Dear colleague,

The first calculation in this letter is **wrong**. It predicts the energy that a Cu Kα photon loses in your lithium target by carrying over the loss found for a harder line, as though that loss were independent of the incident energy. I shall take it to its wrong answer, show you the check that exposes it, and then derive the right answer and the size of the error.

## Premises and conventions

I treat Cu Kα as a single line of energy $E=h\nu$ = 8.05 keV. For the lithium I assume a model target: each electron is free and at rest in the laboratory before the collision, and a photon scatters once, from one electron. The kinematics is that of special relativity, and the pair conserves its energy and momentum. These premises are the range of validity of what follows, and the numbers are those of this model, into which the target enters through the electron mass $m$ alone.

The photon leaves with energy $E'$ at an angle $\theta$ to the incident beam, with $0<\theta\le\pi$. The electron leaves with momentum $p$ and kinetic energy $T$ at an angle $\varphi$ to the beam. Momentum conservation puts the three momenta in one plane, and I count $\varphi$ as positive on the side of the beam opposite to the scattered photon. A photon of energy $E$ has momentum $E/c$ and wavelength $\lambda=hc/E$. I abbreviate

$$\varepsilon=\frac{E}{mc^2},\qquad \lambda_C=\frac{h}{mc},\qquad u=1-\cos\theta .$$

With $mc^2$ = 511.0 keV and $\lambda_C$ = 2.426 pm, your line has $\varepsilon$ = 0.01575 and $\lambda$ = 154.0 pm.

Energy conservation makes the photon's energy shift equal to the recoil energy:

$$T=E-E'. \tag{1}$$

Momentum conservation along and across the beam gives

$$pc\cos\varphi=E-E'\cos\theta,\qquad pc\sin\varphi=E'\sin\theta . \tag{2}$$

The electron's energy and momentum obey $(mc^2+T)^2=(pc)^2+(mc^2)^2$, that is,

$$(pc)^2=T^2+2mc^2\,T . \tag{3}$$

For given $E$ and $\theta$ these are four equations for the four unknowns $E'$, $T$, $p$ and $\varphi$.

## The wrong attempt

Put the detector at a right angle to the beam. Suppose that we have already worked out the collision for a reference line, of assumed energy $E_0$ = 20 keV, and wish to reuse the result.

**Line A.** At $\theta=\pi/2$, equations (1) and (2) give for the reference line $(pc)^2=E_0^2+E_0'^2=T_0^2+2E_0E_0'$. Comparison with (3) yields

$$E_0E_0'=mc^2\,T_0 . \tag{4}$$

Inserting $E_0'=E_0-T_0$ gives $T_0=E_0^2/(mc^2+E_0)$, an energy shift of 753.3 eV.

**Line B (wrong).** "The Compton shift depends on the scattering angle and is independent of the incident energy. At the same angle the Cu Kα photon therefore loses the same energy, $T_{\rm w}=T_0$." The subscript w marks each quantity that rests on this statement.

**Line C (wrong in consequence).** By (1), the scattered photon has the energy $E'_{\rm w}=E-T_0$ = 7.297 keV. Its wavelength exceeds the incident one by $\Delta\lambda_{\rm w}=hc/E'_{\rm w}-hc/E$ = 15.9 pm.

**Line D (wrong in consequence).** Dividing the two equations (2) at $\theta=\pi/2$ gives $\tan\varphi_{\rm w}=E'_{\rm w}/E$, so the electron leaves at 42.19°.

The wrong answer is thus a scattered line at 7.297 keV, accompanied by electrons of 753.3 eV at 42.19° to the beam.

## The symptom

Lines C and D used (1) and the ratio of the two equations (2). They never used (3) at your energy, so that equation remains as a check. The two photon momenta are perpendicular, and (2) gives the electron

$$pc=\sqrt{E^2+E_{\rm w}'^2},$$

which is 10.86 keV. By (3), an electron with this momentum has the kinetic energy $\sqrt{(mc^2)^2+(pc)^2}-mc^2$ = 115.5 eV. The energy balance has handed it 753.3 eV. **The same electron has two different kinetic energies**, and the model contains no third body to take up the difference of 637.8 eV.

A misplaced detector cannot account for this. To carry the energy $T_{\rm w}$, the electron needs $pc=\sqrt{T_{\rm w}^2+2mc^2T_{\rm w}}$ = 27.8 keV. By the triangle inequality, the two photon momenta can supply at most $pc=E+E'_{\rm w}$ = 15.3 keV, whatever the angle between them. The claimed loss is therefore impossible in every direction.

The mismatch can be written for any incident energy. Subtract the value of $(pc)^2$ required by (3) from the value required by (2), and use (4) to factorise:

$$\begin{aligned}D&=E^2+(E-T_0)^2-T_0^2-2mc^2T_0\\&=2\left(E^2-ET_0-E_0E_0'\right)\\&=2\,(E-E_0)(E+E_0').\end{aligned}$$

The last factor is positive, so $D$ vanishes at $E=E_0$ and at no other positive energy. Checking the attempt on the reference line would have revealed nothing, while any other line exposes it.

You can also see the fault without this algebra by lowering the incident energy. A fixed loss $T_0$ makes $E'_{\rm w}=E-T_0$ negative as soon as $E<T_0$: the photon would give up more energy than it brought.

## The faulty line

The fault is in line B, which reads the word "shift" as an energy shift. Line A is correct, and lines C and D are valid operations on a false input. To find what line A does allow us to carry over, divide (4) by $mc^2E_0E_0'$:

$$\frac1{E_0'}-\frac1{E_0}=\frac1{mc^2}.$$

The right side contains no incident energy. The quantity that passes unchanged from one line to another is the change in the *reciprocal* of the photon energy, which, multiplied by $hc$, is the change in wavelength.

The two kinds of shift are related by

$$T=\frac{hc}{\lambda}-\frac{hc}{\lambda+\Delta\lambda}=\frac{hc\,\Delta\lambda}{\lambda(\lambda+\Delta\lambda)} .$$

At fixed positive $\Delta\lambda$, the right side falls as $\lambda$ grows. A wavelength shift that is independent of the incident energy thus forces the energy shift to depend on it. Line B added a fifth condition to four equations that already fix the four unknowns, and the nonzero $D$ is the resulting contradiction.

## The mended derivation

Keep $E$ and $\theta$ general. Squaring and adding the two equations (2) removes $\varphi$, and (1) then gives

$$(pc)^2=E^2+E'^2-2EE'\cos\theta=T^2+2EE'(1-\cos\theta).$$

Equate this to (3). The terms $T^2$ cancel, leaving

$$mc^2\,(E-E')=EE'(1-\cos\theta).$$

Divide by $mc^2EE'$ and multiply by $hc$ to obtain the Compton shift:

$$\boxed{\lambda'-\lambda=\frac{h}{mc}\,(1-\cos\theta)} \tag{5}$$

Solving the same relation for the scattered energy, and using (1), gives

$$E'=\frac{E}{1+\varepsilon u},\qquad T=E\,\frac{\varepsilon u}{1+\varepsilon u}=\frac{E^2u}{mc^2+Eu}. \tag{6}$$

The dependence that line B denied is measured by the logarithmic derivative at fixed angle,

$$\frac{\partial\ln T}{\partial\ln E}=\frac{2+\varepsilon u}{1+\varepsilon u}. \tag{7}$$

It lies between 1 and 2 for every positive $\varepsilon u$, whereas line B sets it to zero. For your line at a right angle it is 1.984, so the loss grows nearly as the square of the incident energy.

The incident energy $E$ is varied in the plot, with the detector fixed at $\theta=\pi/2$, to compare the loss (6) with the constant $T_0$ of line B. The two agree only where they cross, at the reference energy $E_0$ = 20 keV; line B overestimates the loss of every softer line and underestimates that of every harder one. The two points mark your line at 8.05 keV, where the loss is 124.8 eV and line B claims 753.3 eV.

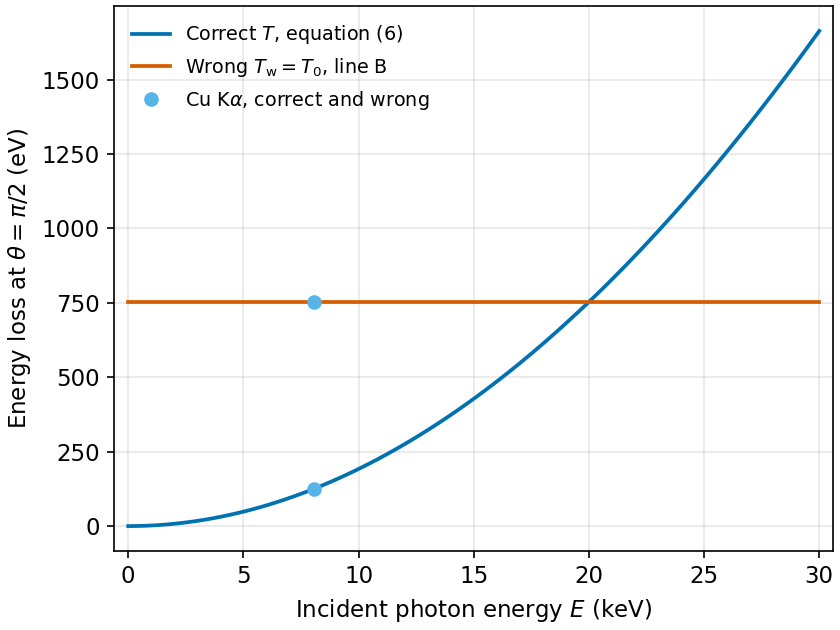

For the recoil direction with $\theta<\pi$, divide the first equation (2) by the second and insert $E/E'=1+\varepsilon(1-\cos\theta)$:

$$\cot\varphi=\frac{E/E'-\cos\theta}{\sin\theta}=(1+\varepsilon)\,\frac{1-\cos\theta}{\sin\theta}.$$

The half-angle identity turns this into

$$\boxed{\cot\varphi=(1+\varepsilon)\tan\frac{\theta}{2}} \tag{8}$$

The right side is positive, so the electron moves into the forward hemisphere. As $\theta$ rises from zero to $\pi$, $\varphi$ falls from $\pi/2$ to zero.

For the largest recoil energy, differentiate (6) at fixed $E$: $\partial T/\partial u=E\varepsilon/(1+\varepsilon u)^2$, which is positive. The maximum therefore lies at the largest value of $u$, namely $u=2$, where the photon goes straight back and the electron straight ahead:

$$\boxed{T_{\max}=h\nu\,\frac{2\varepsilon}{1+2\varepsilon}} \tag{9}$$

We can now repair line B itself. By (5), $T/(EE')$ has the same value for both lines at a common angle. Setting $T/[E(E-T)]=T_0/(E_0E_0')$ and solving for $T$ gives the correct rule for reusing the reference result:

$$T=\frac{E^2\,T_0}{E_0E_0'+E\,T_0}. \tag{10}$$

At a right angle, (6) and (10) both give $T$ = 124.8 eV for Cu Kα. The scattered photon has $E'$ = 7.925 keV, and (8) sends the electron off at 44.55°. Repeat the check that the attempt failed: the photon momenta now give $pc$ = 11.30 keV, for which (3) yields a kinetic energy of 124.8 eV. This equals the photon's loss, as it must.

## The size of the error for Cu Kα on the model lithium target

At any angle, the slip assigns to your line the loss of the reference line, $T_{\rm w}=E_0\varepsilon_0u/(1+\varepsilon_0u)$, with $\varepsilon_0=E_0/mc^2$. Dividing by (6) gives the error factor

$$\frac{T_{\rm w}}{T}=\left(\frac{E_0}{E}\right)^2\frac{1+\varepsilon u}{1+\varepsilon_0u}. \tag{11}$$

In the table, $\Delta\lambda$, $\varphi$ and $T$ are the correct values from (5), (8) and (6).

| $\theta$ (degrees) | $\Delta\lambda$ (pm) | $\varphi$ (degrees) | $T$ (eV) | Wrong $T_{\rm w}$ (eV) | $T_{\rm w}/T$ |
|---|---|---|---|---|---|
| 30 | 0.325 | 74.77 | 17.0 | 104.3 | 6.15 |
| 60 | 1.21 | 59.61 | 62.9 | 383.9 | 6.10 |
| 90 | 2.43 | 44.55 | 124.8 | 753.3 | 6.03 |
| 120 | 3.64 | 29.61 | 185.8 | 1109.1 | 5.97 |
| 150 | 4.53 | 14.78 | 229.9 | 1361.3 | 5.92 |
| 180 | 4.85 | 0 | 245.9 | 1451.9 | 5.90 |

At a right angle the attempt puts the scattered line too low by 628.4 eV. That is 7.9 percent of the scattered energy, but it makes the energy shift too large by a factor of 6.03 and the wavelength shift too large by a factor of 6.55. The recoil angle comes out too small by 2.36°, or 5.3 percent. In relative terms the shifts are thus far more sensitive to the slip than either the scattered energy or the recoil angle.

Moving the detector forward does not remove the relative error. Since $\varepsilon_0>\varepsilon$, the factor (11) rises as the angle decreases, and it tends to $(E_0/E)^2$ = 6.17 as $\theta\to0$. In backscattering, (9) gives $T_{\max}$ = 245.9 eV, against the wrong 1451.9 eV. Solving $T_{\rm w}=T_{\max}$ for the angle gives

$$1-\cos\theta=\frac{mc^2\,T_{\max}}{E_0\,(E_0-T_{\max})},$$

so beyond 47.0° the wrong loss exceeds the largest energy that a Cu Kα photon can give to a free electron at rest.

The size and sign of the error depend on the reference line chosen. Because (7) is positive, a harder reference overestimates the loss and a softer one underestimates it. If you record both lines at one angle, line B predicts equal energy shifts. Equations (5) and (6) predict equal wavelength shifts, 2.426 pm for each line at a right angle, with the energy shift of the 20 keV line 6.03 times that of Cu Kα.